\section{Thermal roughness of a domain edge above a strong guide stripe}

\subsection*{Problem}

A block-copolymer film of thickness $h$ forms lamellae that stand upright on a substrate. One domain lies directly above a chemical guide stripe of the same width. The stripe strongly prefers the block of this domain, and the surface beside it strongly prefers the other block. The edge of the domain is the interface between the two blocks. At rest it is a vertical plane above the straight boundary of the stripe.

Let $x$ run along the line and let $z$ run upward from the substrate, with $0\le z\le h$. The displacement of the edge from its rest plane, normal to that plane, is $u(x,z)$. The model has four premises:
\begin{enumerate}
\item The energy of a displacement is the interfacial tension $\gamma$ times the added interfacial area, and slopes are small.
\item The strong preference of the substrate is taken as the limit in which the foot of the edge stays on the stripe boundary, so $u(x,0)=0$.
\item The top surface has the same surface energy with both blocks, so the upper rim of the edge moves freely.
\item The edge is in thermal equilibrium at temperature $T$, and the line is much longer than every correlation length found below.
\end{enumerate}

The data are as follows.
\begin{itemize}
\item Annealing temperature: $T=500\,\mathrm{K}$.
\item Film thickness: $h=25\,\mathrm{nm}$.
\item Interfacial tension, an assumed parameter of the model film: $\gamma=10\,\mathrm{meV\,nm^{-2}}$.
\item Separation of two points along the line: $s=20\,\mathrm{nm}$.
\item Length of a line segment: $\ell=100\,\mathrm{nm}$.
\end{itemize}

Find
\begin{enumerate}
\item[(a)] the variance and the correlation function of an edge coordinate with stiffness $G$ and restoring constant $k$ per unit length;
\item[(b)] the values of $G$ and $k$ for the softest deformation of the pinned edge, with its rms amplitude and correlation length;
\item[(c)] the rms roughness of the edge position averaged over the film thickness;
\item[(d)] the correlation coefficient of this averaged position at separation $s$;
\item[(e)] the rms displacement of the edge averaged over both the thickness and the segment $\ell$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) One edge coordinate.}
Let $a(x)$ be a displacement amplitude with energy
\begin{equation}
F[a]=\int_0^L dx\left[\frac{G}{2}\left(\frac{da}{dx}\right)^2+\frac{k}{2}\,a^2\right].
\label{eq:line}
\end{equation}
Here $G$ is an energy per length and $k$ is an energy per length cubed. With periodic ends, write
\begin{equation}
a(x)=\sum_q A_q e^{iqx},\qquad q=\frac{2\pi m}{L},\qquad A_{-q}=A_q^*,
\end{equation}
where $m$ runs over all integers. The energy becomes
\begin{equation}
F=\frac{L}{2}\sum_q\left(Gq^2+k\right)|A_q|^2 .
\end{equation}
For $q>0$ the terms $q$ and $-q$ together give $L(Gq^2+k)\left[(\mathrm{Re}\,A_q)^2+(\mathrm{Im}\,A_q)^2\right]$. Equipartition assigns $k_BT/2$ to each of the two squares, so
\begin{equation}
\langle |A_q|^2\rangle=\frac{k_BT}{L\,(Gq^2+k)} .
\label{eq:equi}
\end{equation}
The single real coordinate $A_0$ has energy $LkA_0^2/2$ and obeys the same formula.

Different wavenumbers are uncorrelated. For a long line the sum over $q$ turns into $L\int dq/2\pi$, and the correlation function is
\begin{equation}
C(x)=\langle a(x_0+x)\,a(x_0)\rangle
=k_BT\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{e^{iqx}}{Gq^2+k}.
\end{equation}
For $x>0$ the contour is closed in the upper half-plane, where the integrand has a pole at $q=i/\xi$ with $\xi=\sqrt{G/k}$. Since $Gq^2+k=G(q-i/\xi)(q+i/\xi)$, the residue theorem gives $C(x)=k_BT\,\xi\,e^{-x/\xi}/(2G)$. The function is even in $x$, hence
\begin{equation}
C(x)=\sigma^2e^{-|x|/\xi},\qquad
\sigma^2=\frac{k_BT}{2\sqrt{Gk}},\qquad
\xi=\sqrt{\frac{G}{k}} .
\label{eq:main}
\end{equation}

\paragraph{(b) Stiffness and restoring constant of the pinned edge.}
For small slopes the added area per unit area of the rest plane is half the squared gradient of $u$. The energy is therefore
\begin{equation}
F[u]=\frac{\gamma}{2}\int dx\int_0^h dz\left[\left(\frac{\partial u}{\partial x}\right)^2+\left(\frac{\partial u}{\partial z}\right)^2\right].
\label{eq:film}
\end{equation}
The fixed foot and the free rim select the vertical profiles
\begin{equation}
\phi_n(z)=\sqrt2\,\sin(\kappa_n z),\qquad
\kappa_n=\frac{(2n+1)\pi}{2h},\qquad n=0,1,2,\dots
\end{equation}
They vanish at $z=0$ and have zero slope at $z=h$. They satisfy
\begin{equation}
\int_0^h\phi_n\phi_m\,dz=h\,\delta_{nm},\qquad
\int_0^h\frac{d\phi_n}{dz}\frac{d\phi_m}{dz}\,dz=h\,\kappa_n^2\,\delta_{nm}.
\end{equation}
The second relation follows from the first through integration by parts, because the boundary terms vanish.

Insert $u(x,z)=\sum_n a_n(x)\phi_n(z)$ into Eq.~\eqref{eq:film}. The energy splits into independent copies of Eq.~\eqref{eq:line}, one for each $n$, with
\begin{equation}
G=\gamma h,\qquad k_n=\gamma h\,\kappa_n^2=\frac{(2n+1)^2\pi^2\gamma}{4h}.
\end{equation}
The restoring constant thus comes from the tilt and bending of an interface whose foot is held. Equation~\eqref{eq:main} gives for each profile
\begin{equation}
\sigma_n^2=\frac{k_BT}{(2n+1)\pi\gamma},\qquad
\xi_n=\frac{2h}{(2n+1)\pi}.
\label{eq:modes}
\end{equation}

The softest deformation has $n=0$. Its constants are
\begin{align}
G&=(10\,\mathrm{meV\,nm^{-2}})(25\,\mathrm{nm})=250\,\mathrm{meV\,nm^{-1}},\\
k_0&=\frac{\pi^2(10\,\mathrm{meV\,nm^{-2}})}{4(25\,\mathrm{nm})}=0.987\,\mathrm{meV\,nm^{-3}}.
\end{align}
With $k_BT=43.1\,\mathrm{meV}$, the variance is
\begin{equation}
\sigma_0^2=\frac{43.1\,\mathrm{meV}}{2\sqrt{(250\,\mathrm{meV\,nm^{-1}})(0.987\,\mathrm{meV\,nm^{-3}})}}
=1.37\,\mathrm{nm^2}.
\end{equation}
The rms amplitude and the correlation length are
\begin{equation}
\sigma_0=1.17\,\mathrm{nm},\qquad
\xi_0=\sqrt{\frac{250\,\mathrm{meV\,nm^{-1}}}{0.987\,\mathrm{meV\,nm^{-3}}}}=15.9\,\mathrm{nm}.
\end{equation}
Because $\phi_0^2$ has mean value 1 over the thickness, $\sigma_0$ is the rms displacement, over thickness and thermal ensemble, that this profile contributes.

\paragraph{(c) Edge position averaged over the thickness.}
The thickness average of $\langle u^2\rangle$ equals $\sum_n\sigma_n^2$. By Eq.~\eqref{eq:modes} this is a sum over $1/(2n+1)$, which diverges in the continuum model. The averaged position
\begin{equation}
U(x)=\frac1h\int_0^h u(x,z)\,dz=\sum_n c_n a_n(x),\qquad
c_n=\frac{\sqrt2}{h\kappa_n}=\frac{2\sqrt2}{(2n+1)\pi},
\end{equation}
has a finite variance, since $c_n^2$ suppresses the short vertical profiles. The amplitudes $a_n$ are independent, so their variances add with weights $c_n^2$:
\begin{equation}
\sigma_U^2=\sum_{n=0}^{\infty}c_n^2\sigma_n^2
=\frac{8k_BT}{\pi^3\gamma}\sum_{n=0}^{\infty}\frac{1}{(2n+1)^3}.
\end{equation}
The sum over odd integers is the full sum $\zeta(3)$ less its even terms $\zeta(3)/8$, where $\zeta$ is the Riemann zeta function. Therefore
\begin{equation}
\sigma_U^2=\frac{7\zeta(3)}{\pi^3}\,\frac{k_BT}{\gamma}.
\label{eq:avg}
\end{equation}
For the given film,
\begin{equation}
\sigma_U^2=\frac{7\zeta(3)}{\pi^3}\,
\frac{43.1\,\mathrm{meV}}{10\,\mathrm{meV\,nm^{-2}}}
=1.17\,\mathrm{nm^2},\qquad
\sigma_U=1.08\,\mathrm{nm}.
\end{equation}
Three times the rms value is $3\sigma_U=3.24\,\mathrm{nm}$. The softest profile supplies the fraction $8/[7\zeta(3)]$ of the variance, which is 95.1 per cent.

The thickness cancels from Eq.~\eqref{eq:avg}. A thicker film has a larger stiffness $G\propto h$ and a smaller restoring constant $k_n\propto1/h$, and their product stays fixed. The correlation lengths grow in proportion to $h$. Within these premises, a change of thickness stretches the roughness along the line and leaves $\sigma_U$ unchanged.

\paragraph{(d) Correlation at separation $s$.}
Each amplitude contributes its own exponential, so the correlation coefficient of $U$ is
\begin{equation}
\rho(s)=\frac{\langle U(x_0+s)U(x_0)\rangle}{\sigma_U^2}
=\frac{8}{7\zeta(3)}\sum_{n=0}^{\infty}
\frac{e^{-(2n+1)s/\xi_0}}{(2n+1)^3}.
\label{eq:rho}
\end{equation}
With $s/\xi_0=(20\,\mathrm{nm})/(15.9\,\mathrm{nm})=1.26$, the sum yields
\begin{equation}
\rho(20\,\mathrm{nm})=0.271.
\end{equation}
The softest profile by itself has the coefficient $e^{-s/\xi_0}=0.285$. The value for $U$ is smaller because the terms with $n\ge1$ carry part of the variance and decay faster.

\paragraph{(e) Average over a segment.}
Let $\overline U$ be the mean of $U(x)$ over a segment of length $\ell$. For one exponential correlation of length $\xi$, the variance of the segment mean is the point variance times
\begin{equation}
g\!\left(\frac{\ell}{\xi}\right)
=\frac{2}{\ell^2}\int_0^\ell(\ell-x)\,e^{-x/\xi}\,dx,
\qquad
g(p)=\frac{2\left(p-1+e^{-p}\right)}{p^2}.
\end{equation}
The factor $2(\ell-x)$ counts the pairs of points at separation $x$. Since $\ell/\xi_n=(2n+1)\ell/\xi_0$, the sum over profiles is
\begin{equation}
\langle\overline U^{\,2}\rangle
=\frac{8k_BT}{\pi^3\gamma}\sum_{n=0}^{\infty}
\frac{g\big((2n+1)\ell/\xi_0\big)}{(2n+1)^3}.
\end{equation}
Here $\ell/\xi_0=(100\,\mathrm{nm})/(15.9\,\mathrm{nm})=6.28$, and the result is
\begin{equation}
\langle\overline U^{\,2}\rangle=0.303\,\mathrm{nm^2},\qquad
\sqrt{\langle\overline U^{\,2}\rangle}=0.550\,\mathrm{nm}.
\end{equation}
Averaging along the segment reduces the rms displacement to 50.9 per cent of $\sigma_U$.

The plot below shows the rms displacement of the segment mean against $\ell$ for film thicknesses of 12.5, 25 and 50 nm, with $T=500\,\mathrm{K}$ and $\gamma=10\,\mathrm{meV\,nm^{-2}}$ held fixed. For short segments all three curves approach the same $\sigma_U$. The decay has the same shape in each film, but doubling the thickness moves it to segments twice as long.

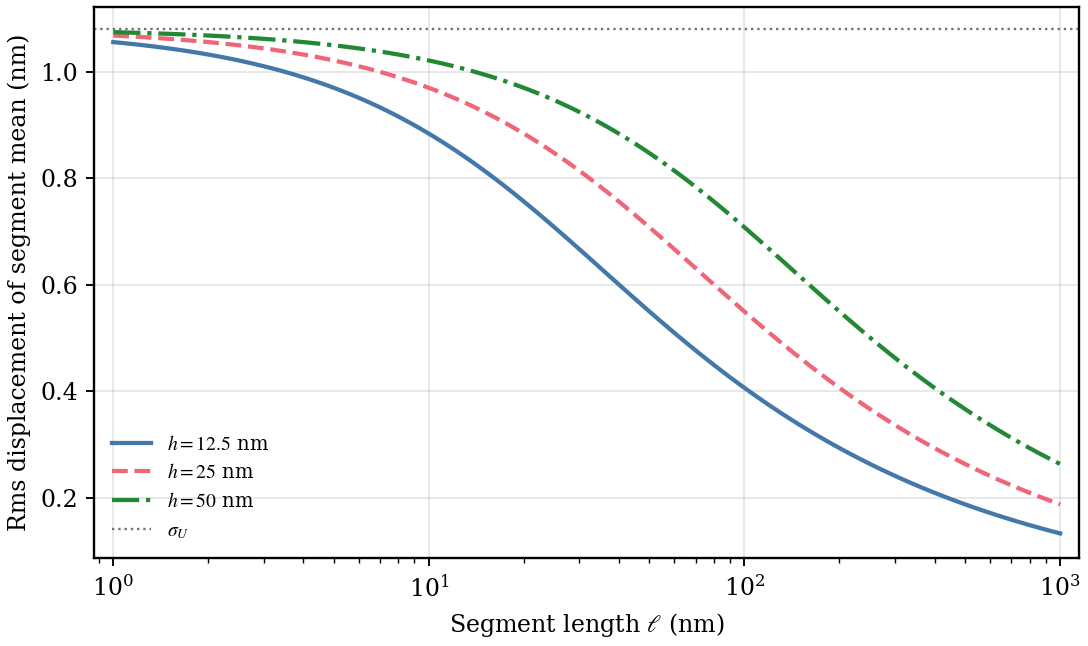

\subsection*{Results}

For the model film with the assumed tension:
\begin{itemize}
\item[(a)] $\sigma^2=k_BT/(2\sqrt{Gk})$ and $C(x)=\sigma^2e^{-|x|/\xi}$ with $\xi=\sqrt{G/k}$.
\item[(b)] $G=\gamma h$ and $k_0=\pi^2\gamma/(4h)$, which give $\sigma_0=1.17\,\mathrm{nm}$ and $\xi_0=15.9\,\mathrm{nm}$.
\item[(c)] $\sigma_U=1.08\,\mathrm{nm}$.
\item[(d)] $\rho(s)=0.271$.
\item[(e)] The rms displacement of the segment mean is $0.550\,\mathrm{nm}$.
\end{itemize}